# The diffusion limit of collisional energy transfer

When collisions change the internal energy of a molecule in small steps, the master equation reduces to a diffusion equation along the energy axis. Its slowest decay rate gives the low-pressure rate coefficient in terms of the mean square step and the equilibrium population at the reaction threshold.

## The master equation

A reactant is dilute in a bath gas of temperature $T$ and number density $n$. Its internal energy $E\ge 0$ is treated as continuous, with density of states $\rho(E)$. The equilibrium distribution is

$$f(E)=\frac{\rho(E)\,e^{-E/k_BT}}{Q},\qquad \int_0^\infty f\,dE=1 .$$

**Premise 1.** Collisions are independent, instantaneous events. Their frequency $\omega$ is proportional to $n$ and independent of $E$. A collision takes the energy from $E$ to $E'$ with probability density $P(E'|E)$, normalised over $E'$.

**Premise 2.** The collisions obey detailed balance, $P(E'|E)f(E)=P(E|E')f(E')$.

**Premise 3.** Reaction is irreversible. Its rate coefficient $k(E)$ is zero below a threshold $E_0$ and positive above it.

Counting gains and losses of the population density $g(E,t)$ gives

$$\frac{\partial g}{\partial t}=\omega\int\big[P(E|E')\,g(E')-P(E'|E)\,g(E)\big]\,dE'-k(E)\,g(E). \tag{1}$$

The step $\Delta E=E'-E$ is counted as positive when the molecule gains energy. Its moments,

$$\langle\Delta E^m\rangle=\int (E'-E)^m\,P(E'|E)\,dE',$$

are averages over upward and downward steps together, at a given initial energy.

Introduce the relative population $h=g/f$. By detailed balance, the gain term $P(E|E')f(E')h(E')$ equals $P(E'|E)f(E)h(E')$, so that

$$\frac{\partial g}{\partial t}=\int \omega f(E)P(E'|E)\,\big[h(E')-h(E)\big]\,dE'-kg. \tag{2}$$

The factor in front of the bracket is symmetric in $E$ and $E'$. Written as a function of the midpoint and of the step $\Delta=E'-E$,

$$\omega f(E)P(E'|E)=w\!\left(E+\tfrac12\Delta,\;\Delta\right),$$

it is therefore even in its second argument.

## Expansion for small steps

**Premise 4.** The steps are small compared with the energy intervals over which $h$ varies and over which $w$ varies in its first argument. The expansion in the step is carried to second order.

Let a prime on $h$ denote the derivative with respect to energy, and let $w$ now stand for $w(E,\Delta)$. The integrand of Eq. (2) becomes

$$\left(w+\frac{\Delta}{2}\frac{\partial w}{\partial E}+\dots\right)\left(\Delta\,h'+\frac{\Delta^2}{2}h''+\dots\right)=\Delta\,w\,h'+\frac{\Delta^2}{2}\frac{\partial}{\partial E}\big(w\,h'\big)+\dots$$

Because $w$ is even in $\Delta$, the terms of first and third order integrate to zero. Up to terms of fourth order, the collision integral is

$$\frac{\partial}{\partial E}\big[M(E)\,h'\big],\qquad M(E)=\frac12\int\Delta^2\,w(E,\Delta)\,d\Delta .$$

The same expansion identifies $M$. To the same order, the first two moments of the step are

$$\omega f\langle\Delta E^2\rangle=\int\Delta^2\,w\!\left(E+\tfrac12\Delta,\Delta\right)d\Delta=2M,$$

$$\omega f\langle\Delta E\rangle=\int\Delta\;w\!\left(E+\tfrac12\Delta,\Delta\right)d\Delta=\frac{dM}{dE}.$$

Writing $M=Df$ turns the master equation into the **energy diffusion equation**

$$\frac{\partial g}{\partial t}=\frac{\partial}{\partial E}\left[D f\,\frac{\partial}{\partial E}\frac{g}{f}\right]-kg,\qquad D=\frac{\omega\langle\Delta E^2\rangle}{2}. \tag{3}$$

The upward flux along the energy axis is $J=-Dfh'$, which vanishes when $g$ is proportional to $f$. The first moment becomes

$$\omega\langle\Delta E\rangle=\frac1f\frac{d(Df)}{dE}=\frac{dD}{dE}+D\,\frac{d\ln f}{dE}. \tag{4}$$

Detailed balance thus fixes the mean step once the mean square step is known as a function of energy. Both moments are of second order in the step size.

## The absorbing threshold

Above the threshold, a quasi-stationary solution of Eq. (1) satisfies

$$g(E)=\frac{\omega}{\omega+k(E)}\int P(E|E')\,g(E')\,dE' .$$

In the low-pressure limit, $\omega/k(E)\to0$, this population vanishes: a molecule lifted above $E_0$ reacts before its next collision.

**Premise 5.** The pressure is in this limit. Equation (3) is applied on $0\le E\le E_0$, where $Df$ is taken to be smooth and positive, with no flux through $E=0$ and with an absorbing boundary $h(E_0)=0$.

At long times the slowest mode, $g=e^{-k_0t}f(E)h(E)$, dominates, and its decay rate defines the low-pressure rate coefficient $k_0$. It is the lowest eigenvalue of the Sturm–Liouville problem

$$-\frac{d}{dE}\big(Df\,h'\big)=k_0\,f\,h,\qquad h'(0)=0,\quad h(E_0)=0. \tag{5}$$

Multiplying $D$ by a constant multiplies every eigenvalue by that constant. Hence $k_0\propto\omega\propto n$, and $k_0/n$ is a second-order rate coefficient independent of pressure.

The lowest eigenfunction has no zero inside the interval, so it can be chosen positive with $h(0)=1$. One integration of Eq. (5) gives

$$-Df\,h'=k_0\int_0^E f\,h\,dE'. \tag{6}$$

The right side is positive, so $h$ decreases and $0\le h\le1$. Dividing by $Df$ and integrating from $0$ to $E_0$ yields

$$\frac1{k_0}=\int_0^{E_0}\frac{dE}{Df}\int_0^E f\,h\,dE'. \tag{7}$$

The unknown $h$ can be eliminated by bounding $1/k_0$ from both sides. Define the equilibrium fraction below $E$ and two times,

$$\Phi(E)=\int_0^E f\,dE',\qquad \tau_m=\int_0^{E_0}\frac{\Phi^m}{Df}\,dE\quad(m=1,2).$$

Using $h\le1$ in Eq. (7) gives $1/k_0\le\tau_1$.

For the other bound, the Rayleigh variational principle states that any smooth nonzero trial function $u$ with $u(E_0)=0$ satisfies

$$k_0\le\frac{\int_0^{E_0}Df\,(du/dE)^2\,dE}{\int_0^{E_0}f\,u^2\,dE}.$$

Choose $u(E)=\int_E^{E_0}\Phi/(Df)\,dE'$. Then $du/dE=-\Phi/(Df)$, and the numerator is $\tau_2$. Integration by parts, with $\Phi(0)=0$ and $u(E_0)=0$, gives $\int_0^{E_0}fu\,dE=\tau_2$ as well. Since $\Phi(E_0)\le1$, the Cauchy–Schwarz inequality shows that the denominator is at least $\tau_2^2$. Therefore $k_0\le1/\tau_2$, and

$$\tau_2\le\frac1{k_0}\le\tau_1. \tag{8}$$

**Premise 6.** The threshold is high: there is an energy $E_1<E_0$ such that $1-\Phi(E_1)\ll1$, while the interval below $E_1$ contributes a small fraction of $\tau_1$.

Because $\Phi^2\le\Phi$, that interval contributes no more to $\tau_2$ than to $\tau_1$. Above $E_1$, both $\Phi$ and $\Phi^2$ can be replaced by one. The two bounds then merge into

$$\frac1{k_0}\simeq\int_{E_1}^{E_0}\frac{dE}{D(E)\,f(E)}. \tag{9}$$

Each energy interval adds $dE/(Df)$ to the reaction time, so the rate is controlled by the part of this range where $Df$ is smallest.

## Rate coefficient and collision efficiency

The reference for the collision efficiency is the strong-collision kernel $P(E'|E)=f(E')$, for which each collision restores equilibrium. A collision then ends above the threshold with probability $1-\Phi(E_0)$, and the low-pressure rate coefficient is

$$k_0^{\rm sc}=\omega\int_{E_0}^\infty f\,dE=\omega\,f(E_0)\,F_E\,k_BT. \tag{10}$$

The second equality defines the dimensionless factor $F_E$. It equals one if $\rho$ is constant above the threshold and exceeds one if $\rho$ increases. The collision efficiency is defined as $\beta_c=k_0/k_0^{\rm sc}$.

**Premise 7.** Over the range around $E_0$ that dominates the integrals (9) and (10), $D$ is constant and $f$ is exponential,

$$f(E)=f(E_0)\,e^{-(E-E_0)/\theta},\qquad E_0-E_1\gg\theta .$$

Inserting this form in Eq. (10) identifies the decay energy as $\theta=F_Ek_BT$. In Eq. (9), substitute $y=E_0-E$ and extend the range of $y$ to infinity:

$$\frac1{k_0}=\frac{1}{Df(E_0)}\int_0^\infty e^{-y/\theta}\,dy=\frac{\theta}{Df(E_0)} .$$

The rate coefficient and, after division by Eq. (10), the efficiency are

$$\boxed{\;k_0=\frac{D\,f(E_0)}{F_Ek_BT},\qquad \beta_c=\frac{\langle\Delta E^2\rangle}{2\,(F_Ek_BT)^2}\;} \tag{11}$$

With constant $D$ and $d\ln f/dE=-1/\theta$, Eq. (4) gives the mean step near the threshold:

$$\boxed{\;\langle\Delta E\rangle=-\frac{\langle\Delta E^2\rangle}{2F_Ek_BT},\qquad \beta_c=-\frac{\langle\Delta E\rangle}{F_Ek_BT}\;} \tag{12}$$

The mean step is negative, so molecules reach the threshold by diffusing against a downward drift. Equations (11) and (12) hold under Premises 1–7. Since $f$ varies on the scale $\theta$, Premise 4 requires $\langle\Delta E^2\rangle\ll\theta^2$, and hence $\beta_c\ll1$.

The population profile follows from Eq. (6). By Premise 6, nearly all the population lies below $E_1$, where $h\simeq1$, so near the threshold the right side equals $k_0$. Integrating downward from $E_0$ gives

$$h(E)=1-e^{-(E_0-E)/\theta}. \tag{13}$$

The population is depleted over a range $F_Ek_BT$ below the threshold, whatever the size of the small steps.

## The effect of a finite step

For an exponential kernel, the low-pressure problem can be solved without Premise 4 and without imposing $h=0$ just below the threshold. Extend the exponential $f$ over the whole energy axis and take

$$P(E'|E)=\frac{1}{\alpha+\gamma}\begin{cases}e^{-(E-E')/\alpha},&E'<E,\\[2pt] e^{-(E'-E)/\gamma},&E'>E.\end{cases}$$

Here $\alpha$ and $\gamma$ are the mean sizes of downward and upward steps. Detailed balance requires $1/\gamma=1/\alpha+1/\theta$, or $\gamma=\alpha/(1+a)$ with $a=\alpha/\theta$. The moments are

$$\langle\Delta E\rangle=\gamma-\alpha=-\frac{\gamma^2}{\theta}(1+a),\qquad \langle\Delta E^2\rangle=2\,\frac{\alpha^3+\gamma^3}{\alpha+\gamma}=2\gamma^2(1+a+a^2). \tag{14}$$

Represent the bulk of the population by the condition $h\to1$ far below the threshold. With $h=0$ above the threshold, the stationary form of Eq. (2) is

$$h(E)=\int_{-\infty}^{E_0}P(E'|E)\,h(E')\,dE',\qquad E<E_0 .$$

Try $h=1-B\,e^{(E-E_0)/\theta}$. If the integral ran over all $E'$, it would reproduce each term: the constant by normalisation, and the exponential because

$$\int P(E'|E)\,e^{(E'-E)/\theta}\,dE'=\frac{\gamma+\alpha}{\alpha+\gamma}=1 .$$

The trial function is therefore a solution if the omitted part, $E'>E_0$, integrates to zero:

$$\int_0^\infty e^{-y/\gamma}\big(1-Be^{y/\theta}\big)\,dy=\gamma-B\alpha=0 .$$

Thus $B=\gamma/\alpha=1/(1+a)$. Just below the threshold $h=a/(1+a)$, so the absorbing boundary and the profile (13) are recovered as $a\to0$.

A molecule at $E_0-y$ crosses the threshold in one collision with probability $\gamma e^{-y/\gamma}/(\alpha+\gamma)$. Summing over the population $fh$ gives

$$k_0=\frac{\omega f(E_0)\,\gamma}{\alpha+\gamma}\int_0^\infty e^{y/\theta-y/\gamma}\big(1-Be^{-y/\theta}\big)\,dy=\frac{\omega f(E_0)\,\gamma}{\alpha+\gamma}\left(\alpha-\frac{\gamma^2}{\alpha}\right)=\frac{\omega f(E_0)\,\gamma^2}{\theta},$$

where the last step uses $\alpha-\gamma=\alpha\gamma/\theta$. With Eqs. (10) and (14),

$$\beta_c=\frac{\gamma^2}{\theta^2}=\frac{\langle\Delta E^2\rangle}{2\theta^2}\,\frac{1}{1+a+a^2}. \tag{15}$$

For this kernel, the diffusion result (11) is too large by the factor $1+a+a^2$, which tends to one for small steps.

## Illustration: a model of CH₄ in N₂ at 2200 K

Take a reactant of mass 16 amu in a bath of molecules of mass 28 amu. The remaining parameters are assumed, and the results belong to the model they define:

- a threshold $E_0$ = 4.5 eV;
- a density of states $\rho\propto(E+E_z)^{s-1}$, for $s$ = 9 oscillators with a zero-point shift $E_z$ = 1.2 eV;
- hard-sphere collisions with a collision diameter $d$ = 0.4 nm;
- a mean downward step $\alpha$ = 25 meV at the threshold, with $\langle\Delta E^2\rangle$ taken from Eq. (14) and used at all energies.

Put $x=E/k_BT$, $z=E_z/k_BT$ and $y_0=(E_0+E_z)/k_BT$. In terms of the upper incomplete gamma function $\Gamma(s,z)$,

$$f=\frac{(x+z)^{s-1}e^{-(x+z)}}{k_BT\;\Gamma(s,z)},\qquad \Phi=1-\frac{\Gamma(s,x+z)}{\Gamma(s,z)},\qquad F_E=\frac{e^{y_0}\,\Gamma(s,y_0)}{y_0^{\,s-1}} .$$

Here $E_0/k_BT$ = 23.7, $F_E$ = 1.34 and $\theta$ = 255 meV. The equilibrium fraction above the threshold is 2.40 × 10⁻⁶. The step parameter is $a$ = 0.0982, the root mean square step is 33.9 meV, and Eq. (12) gives $\langle\Delta E\rangle$ = −2.26 meV.

With the reduced mass $\mu$, the hard-sphere collision frequency is $\omega=n\pi d^2\sqrt{8k_BT/\pi\mu}$, so $\omega/n$ = 1.08 × 10⁻⁹ cm³/s. The rate coefficients follow.

| Treatment | $k_0/n$ (cm³/s) | $\beta_c$ |
|---|---|---|
| Strong collisions, Eq. (10) | 2.58 × 10⁻¹⁵ | 1 |
| Diffusion with the full $f$, $k_0=1/\tau_1$ | 2.21 × 10⁻¹⁷ | 0.00856 |
| Diffusion with exponential $f$, Eq. (11) | 2.29 × 10⁻¹⁷ | 0.00886 |
| Finite steps with exponential $f$, Eq. (15) | 2.06 × 10⁻¹⁷ | 0.00800 |

The bounds (8) differ by a relative amount of 4.7 × 10⁻⁵, so the second row fixes the eigenvalue of Eq. (5) to that precision. The integral (9) with $E_1=E_0/2$ differs from $\tau_1$ by 0.051 %. Replacing $f$ by an exponential raises the rate coefficient by 3.5 %, and Eq. (11) in turn exceeds the finite-step result by 11 %. According to Eq. (11), the model molecule reacts 113 times more slowly than it would with strong collisions at the same collision frequency.

The diffusion and finite-step efficiencies, Eqs. (11) and (15), rise together as $\alpha^2$ for small steps and separate as the mean downward step $\alpha$ approaches $\theta$, held here at 255 meV for $T$ = 2200 K. The model, with $\alpha$ = 25 meV, lies in the small-step range, whereas at $\alpha=\theta$ the diffusion result is too large by a factor of 3. For still larger steps it passes the strong-collision value $\beta_c=1$, which the finite-step result approaches from below.

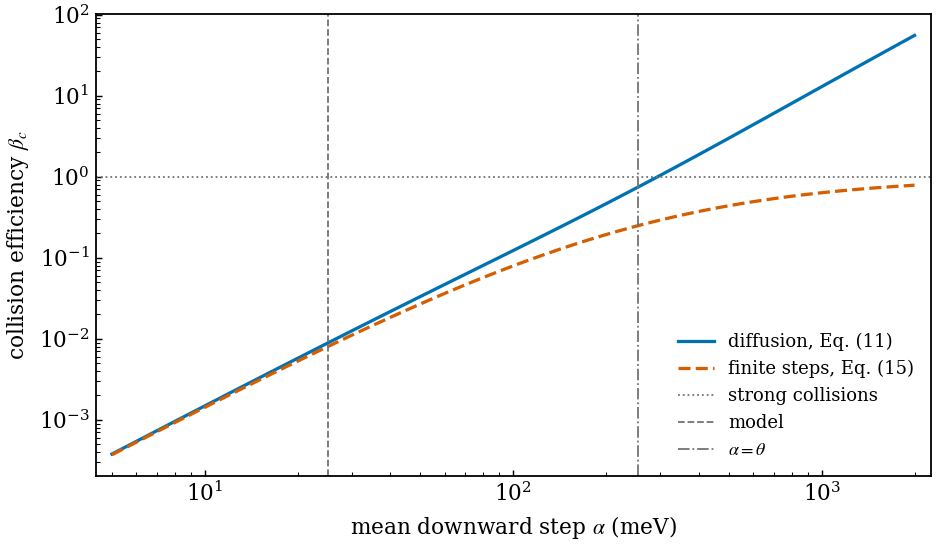

